Multi-pair limit on heralded single photons

A parametric source emits signal and idler photons in pairs, and a click of a detector in the idler beam heralds light in the signal beam. Let μ be the mean number of pairs per detection gate, K the effective number of modes and η the herald efficiency. The premises below lead to three results.

• Without heralding, the signal has g⁽²⁾(0) = 1 + 1/K.
• With heralding and μ ≪ 1, it has g⁽²⁾(0) = (1 + 1/K)(2 − η)μ to leading order in μ.
• A single-mode source yields one pair, no more and no fewer, with probability μ/(1 + μ)², which is at most 1/4.

1. Premises and conventions

P1 (source). The pump is a classical, undepleted field. Signal and idler are distinguishable. Within one gate they consist of independent mode pairs j, with annihilation operators a_j (signal) and b_j (idler) that obey the boson commutation rules. Each mode pair starts in vacuum and is transformed by the two-mode squeezing operator

U_j = exp[r_j (a_j† b_j† − a_j b_j)].

Phases are absorbed into the mode operators, so that r_j ≥ 0.

P2 (herald). Each idler photon is registered independently with probability η, where 0 < η ≤ 1. This probability includes all idler losses and is the same for every mode. The detector reports "click" if it registers at least one photon in the gate and "no click" otherwise. It has no dark counts and no memory of earlier gates.

P3 (gates). The gates are fixed by a clock, independently of the clicks. Signal and idler are counted over the same gate and the same set of mode pairs.

P4 (correlation function). With n the number of signal photons in the gate, summed over all modes, we define

g⁽²⁾(0) = ⟨n(n − 1)⟩ / ⟨n⟩².   (1)

We write g_u when the average runs over all gates and g_h when it runs over the gates with a click. A state of one photon gives zero in (1), since n(n − 1) vanishes for n = 1.

For a number distribution p(n) we use the generating function G(z) = Σ p(n) zⁿ. Differentiating term by term gives

G(1) = 1,   G′(1) = ⟨n⟩,   G″(1) = ⟨n(n − 1)⟩,   G′(0) = p(1).

Suppose each signal photon survives independently with a probability t > 0 that is the same for all modes. Each factor z is then replaced by 1 − t + tz, and the generating function becomes G(1 − t + tz). Its first and second derivatives at z = 1 acquire factors t and t², which cancel in (1). Such signal loss leaves g_u and g_h unchanged, so we set t = 1.

2. Photon statistics of one mode pair

Drop the index j and write U = exp(rΛ), with Λ = a†b† − ab. The commutators are [Λ, a] = −b† and [Λ, b†] = −a. Therefore

d(U a U†)/dr = −U b† U†,   d(U b† U†)/dr = −U a U†.

The solution that reduces to a at r = 0 is

U a U† = a cosh r − b† sinh r.

The output state is |ψ⟩ = U|0,0⟩. Because Λ creates and removes signal and idler photons together, the two photon numbers are equal in every term, and |ψ⟩ = Σ ψ_n |n,n⟩. Because a annihilates the vacuum, U a U† annihilates |ψ⟩. The coefficient of |n, n+1⟩ in this condition is

√(n + 1) (ψ_(n+1) cosh r − ψ_n sinh r) = 0.

Each amplitude is thus tanh r times the preceding one. Normalisation with the geometric series gives ψ_n = tanhⁿ r / cosh r. Put m = sinh² r, so that cosh² r = 1 + m and tanh² r = m/(1 + m). The probability of n pairs is then

|ψ_n|² = mⁿ / (1 + m)^(n+1).   (2)

A second geometric series gives the generating function of this distribution,

Σ |ψ_n|² zⁿ = 1 / [1 + m(1 − z)].   (3)

Its derivative at z = 1 equals m, so m is the mean number of pairs in the mode pair.

3. Many modes and the unheralded correlation

The total pair number is a sum of independent numbers, one for each mode pair. Its generating function is therefore the product of the factors (3):

G(z) = Π_j 1 / [1 + m_j(1 − z)].   (4)

Define the total mean pair number, the mode weights and the effective mode number by

μ = Σ m_j,   w_j = m_j/μ,   1/K = Σ w_j².   (5)

The weights are non-negative and add up to 1, so K ≥ 1. If N modes are equally occupied and the rest are empty, then K = N. For unequal weights K need not be an integer.

Taking the logarithm of (4) and differentiating twice gives

G′(z) = G(z) S₁(z),   G″(z) = G(z) [S₁(z)² + S₂(z)],   (6)

where

S₁(z) = Σ m_j / [1 + m_j(1 − z)],
S₂(z) = Σ m_j² / [1 + m_j(1 − z)]².

At z = 1 these sums are S₁ = μ and S₂ = μ²/K. Hence ⟨n⟩ = μ and ⟨n(n − 1)⟩ = μ²(1 + 1/K), and (1) gives

g_u = 1 + 1/K.   (7)

No expansion in μ has been made. Equation (7) holds at any gain, with K evaluated from the occupations at that gain. It gives 2 for one mode and tends to 1 as K → ∞.

4. Conditioning on a click

Let x = 1 − η be the probability of missing one idler photon. By P2, all n idler photons of an n-pair gate are missed with probability xⁿ, so such a gate gives a click with probability 1 − xⁿ. Averaging over n gives the click probability per gate,

P_c = Σ p(n)(1 − xⁿ) = 1 − G(x).   (8)

The signal contains as many photons as the idler did before its losses. By Bayes' rule, the signal distribution in the gates with a click is

p_h(n) = p(n)(1 − xⁿ) / P_c.

Its generating function is [G(z) − G(xz)]/P_c. Each derivative of G(xz) with respect to z brings out a factor x. The heralded moments are therefore ⟨n⟩ = N₁/P_c and ⟨n(n − 1)⟩ = N₂/P_c, with

N₁ = G′(1) − x G′(x),   N₂ = G″(1) − x² G″(x).   (9)

Inserting these moments into (1) gives

g_h = P_c N₂ / N₁².   (10)

Together with (4) and (6), this determines the heralded correlation for any μ, any η and any set of weights allowed by P1 to P4.

5. The limit of small pair number

We expand in μ while holding the weights w_j and η fixed. Put y = 1 − z and W = Σ w_j³. The series for the logarithm converges for μ|y| < 1, because no weight exceeds 1, and it gives

ln G = −Σ ln(1 + μ w_j y) = −μy + (μ²/K)y²/2 − Wμ³y³/3 + O(μ⁴).

Exponentiating and collecting powers of μ gives

G = 1 − μy + g_u μ²y²/2 − γ μ³y³/6 + O(μ⁴),   (11)

with γ = 1 + 3/K + 2·W. Since d/dz = −d/dy, and z = x corresponds to y = η, the values needed in (8) and (9) are

G(x) = 1 − ημ + g_u η²μ²/2 + O(μ³),
G′(x) = μ − g_u ημ² + O(μ³),
G″(x) = g_u μ² − γημ³ + O(μ⁴).

Now use G′(1) = μ and G″(1) = g_u μ², together with 1 − x = η and 1 − x² = η(2 − η). The three factors in (10) become

P_c = ημ [1 − g_u ημ/2 + O(μ²)],
N₁ = ημ [1 + g_u xμ + O(μ²)],
N₂ = g_u η(2 − η)μ² [1 + γx²μ / (g_u(2 − η)) + O(μ²)].

In the ratio (10) the prefactors combine to ημ · g_u η(2 − η)μ² / (ημ)² = g_u(2 − η)μ. The first-order terms in the brackets add, with that of N₁ counted twice and with a minus sign. The result is

g_h = (1 + 1/K)(2 − η)μ [1 + Cμ + O(μ²)],   (12)

C = γ(1 − η)² / [g_u(2 − η)] − g_u η/2 − 2(1 − η)g_u.

For μ ≪ 1 the leading term is the multi-pair limit,

g_h ≈ (1 + 1/K)(2 − η)μ,   (13)

and Cμ is its first relative correction.

Each factor in (13) can be traced to the two-pair events. From (11), the leading probabilities of one and two pairs are p(1) ≈ μ and p(2) ≈ (1 + 1/K)μ²/2. One pair gives a click with probability η, and two pairs give a click with probability η(2 − η). Conditioning therefore raises the ratio of two-photon to one-photon gates by the factor 2 − η. At leading order g_h is twice this conditional ratio, 2(2 − η)p(2)/p(1), which is (13) again.

At fixed μ, raising η from near zero to 1 thus halves the leading term. The remainder, (1 + 1/K)μ, survives because a click does not distinguish one pair from two.

Eliminating μ between (13) and P_c ≈ ημ gives, at leading order,

P_c ≈ η g_h / [(1 + 1/K)(2 − η)].   (14)

Since η/(2 − η) ≤ 1 and 1 + 1/K > 1, the click probability per gate is smaller than g_h at this order. A required value of g_h therefore caps the heralding rate.

6. The limit of many modes

For v ≥ 0 we have v − v²/2 ≤ ln(1 + v) ≤ v and 1 − v ≤ 1/(1 + v) ≤ 1. Apply these with v = m_j y to each mode, for 0 ≤ y ≤ 1, and sum over j:

0 ≤ ln G + μy ≤ (μ²/K)y²/2,
μ − μ²y/K ≤ S₁ ≤ μ,
0 ≤ S₂ ≤ μ²/K.

As K → ∞ at fixed μ, it follows that G → exp[−μ(1 − z)], S₁ → μ and S₂ → 0, whatever the shape of the weights. This G generates the Poisson distribution p(n) = exp(−μ) μⁿ/n!. With E = exp(−ημ), equations (8) and (9) become P_c = 1 − E, N₁ = μ(1 − xE) and N₂ = μ²(1 − x²E). Equation (10) then reads

g_h = (1 − E)(1 − x²E) / (1 − xE)²   (K → ∞).   (15)

This form holds for any μ, and it reduces to (2 − η)μ for μ ≪ 1.

The reduction to the leading term (13) is shown in the figure, which plots g_h against μ at an assumed η = 0.6, from (10) for one mode and from (15) for many modes. For μ ≪ 1 both curves follow (13), with the single-mode value twice the many-mode value. At larger μ they fall below their leading terms and level off toward the unheralded values g_u = 2 and g_u = 1, because nearly every gate then gives a click.

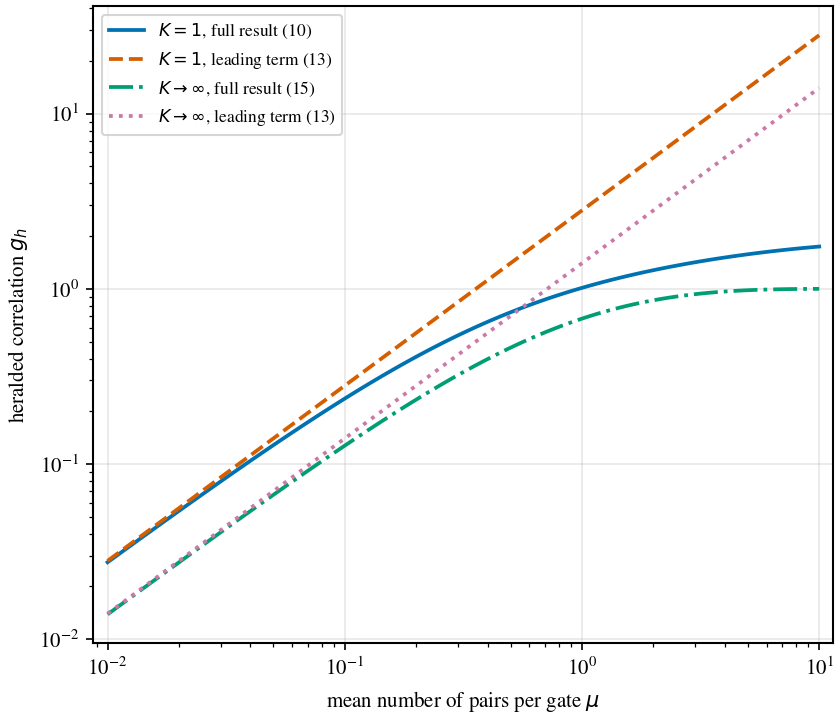

7. The probability of a single pair

The probability that a gate holds one pair is p(1) = G′(0) = G(0)S₁(0). For a single mode this is

p(1) = μ / (1 + μ)².   (16)

Its derivative, (1 − μ)/(1 + μ)³, is positive below μ = 1 and negative above it. The maximum is therefore 1/4, reached at μ = 1.

That operating point does not give a small g_h. For η = 1 we have x = 0, and (10) reduces to g_h = P_c g_u. For one mode this is 2μ/(1 + μ), which equals 1 at μ = 1.

For K equally occupied modes, m_j = μ/K and

p(1) = μ / (1 + μ/K)^(K+1).

The logarithmic derivative is K(1 − μ)/[μ(K + μ)], so the maximum again lies at μ = 1. Its value is [K/(K + 1)]^(K+1), which is 1/4 for K = 1 and tends to 1/e as K → ∞. The bound 1/4 thus belongs to the single-mode source.

For arbitrary weights, put q_j = m_j/(1 + m_j) and Q = Σ q_j. Then p(1) = Q Π(1 − q_j). Since 1 − q_j ≤ exp(−q_j), we obtain

p(1) ≤ Q exp(−Q) ≤ 1/e.

No source obeying P1 exceeds this value.

8. Mode number of a continuously pumped crystal

To apply these results to periodically poled lithium niobate (PPLN) with a continuous-wave pump, we add three model premises.

M1. The field in a gate of duration T is expanded in the Fourier modes of that gate, with periodic boundary conditions, so both photons of a pair belong to the same gate. The detunings are Ω_j = 2πj/T for integer j. By energy conservation, the monochromatic pump couples the signal mode at +Ω_j to the idler mode at −Ω_j.

M2. The crystal has length L and uniform coupling, and its poling cancels the phase mismatch at zero detuning. The wave numbers are linear in detuning, with a group-index difference Δn_g between signal and idler. The mismatch is then Δk_j = Ω_j τ/L, where τ = LΔn_g/c and c is the speed of light. We require 2τ ≤ T.

M3. The gain per mode is small, and we keep the lowest order, m_j = r_j².

At first order in the coupling, the pair amplitudes from all slices of the crystal add with the phase exp(iΔk_j ℓ), where ℓ is the position. The average of this phase over the length has modulus |sinc(Δk_j L/2)|, with sinc θ = (sin θ)/θ. Writing ε = τ/T, we find

m_j = m₀ sinc²(πjε).   (17)

The sums in (5) follow from Parseval's theorem on a period T. A rectangle of unit height and width τ has Fourier coefficients ε sinc(πjε) and mean square ε. A triangle of unit height and base 2τ fits into the period by M2. It has Fourier coefficients ε sinc²(πjε) and mean square 2ε/3. Equating each mean square to the sum of the squared coefficients gives

Σ sinc²(πjε) = 1/ε,   Σ sinc⁴(πjε) = 2/(3ε).

It follows that μ = m₀/ε and w_j = ε sinc²(πjε). In terms of the pair generation rate R = m₀/τ,

μ = RT,   K = 3T/(2τ).   (18)

A gate much longer than τ therefore has K ≫ 1. For RT ≪ 1, equation (13) becomes

g_h ≈ (2 − η) R (T + 2τ/3).   (19)

9. Numerical illustration

Take a model PPLN source with the assumed values L = 20 mm, Δn_g = 0.08 and R = 2 × 10⁷ pairs per second. The assumed gate is T = 1 ns and the assumed herald efficiency is η = 0.6. All results below belong to this model.

The delay is τ = 5.34 ps, which satisfies 2τ ≤ T. The largest mode occupation is m₀ = Rτ = 1.07 × 10⁻⁴, which is small as M3 requires. Equations (18) and (7) give

μ = 0.0200,   K = 281,   g_u = 1.0036.

To evaluate (10), we expand each term of the mode sums to second order in its small occupation m_j and use Σ m_j = μ and Σ m_j² = μ²/K:

ln G(x) ≈ −ημ + (μ²/K)η²/2,
S₁(x) ≈ μ − ημ²/K,
S₂(x) ≈ μ²/K.

By Taylor's theorem, each remainder is at most twice Σ m_j³, and Σ m_j³ ≤ m₀²μ = 2.3 × 10⁻¹⁰. The sum W, which enters C, is taken over |j| ≤ 500 with the occupations (17). The click probability is P_c = 0.0119, which corresponds to 1.19 × 10⁷ clicks per second. The heralded correlation is:

• leading order, equation (13): 0.02810
• with the first correction, equation (12), where C = −0.989: 0.02754
• mode sum, equation (10): 0.02755
• many-mode limit, equation (15): 0.02746

The mode sum lies 1.9 % below the leading term. This shift from finite μ is larger than the contribution of the factor 1 + 1/K, which is 0.36 %. A single-mode source with the same μ and η would have a leading term of 0.0560.

If g_h may not exceed 0.01, equation (19) limits the pair rate to 7.12 × 10⁶ per second at leading order. By (14), the herald then clicks at most 4.27 × 10⁶ times per second. Raising the pair rate instead to 1/T = 1.00 × 10⁹ per second gives μ = 1 and brings the many-mode one-pair probability to its maximum of 0.368. At that rate, equation (15) gives g_h = 0.676.